# Scaled energies or a hidden offset?

A zeroth-order regular approximation (ZORA) code reproduces the Dirac $1s_{1/2}$–$2p_{3/2}$ spacing of hydrogenlike bismuth with a point nucleus. Either it uses scaled ZORA, exact for this ion, with no added constant, or it uses plain ZORA with an undocumented constant in the potential. With the energy zero unknown, the only energies that can be compared are spacings.

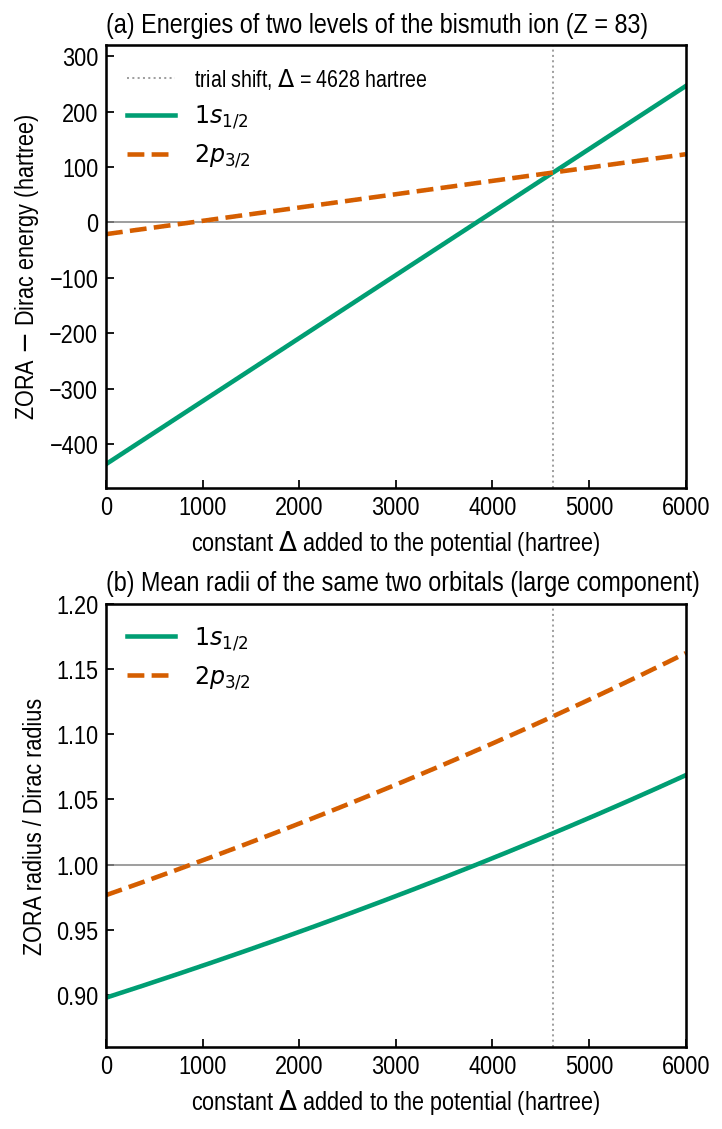

## Size of the signal

In panel (a), the left ends lie at $-435\pm5$ and $-20\pm5$ hartree, so the unshifted plain spacing is too large by $415\pm7$ hartree. At the dotted line the excess is gone: both levels carry the same error, whose height can be read at the crossing. The lines are straight, so the spacing responds to the shift as

$$-\frac{415\pm7}{4628}=-0.090\pm0.002.$$

## Two ways to decide

Add a further 500 hartree to the potential and recompute both levels. Plain ZORA should shrink the spacing by $45\pm1$ hartree; to the right of the crossing, the order of the two lines confirms the sign. Scaled ZORA should leave it unchanged.

If the original run saved its orbitals, panel (b) decides without a new one. Scaling leaves the unshifted ZORA orbital as it was, with a $1s_{1/2}$ radius ratio of 0.90; the hidden constant would make it 1.02.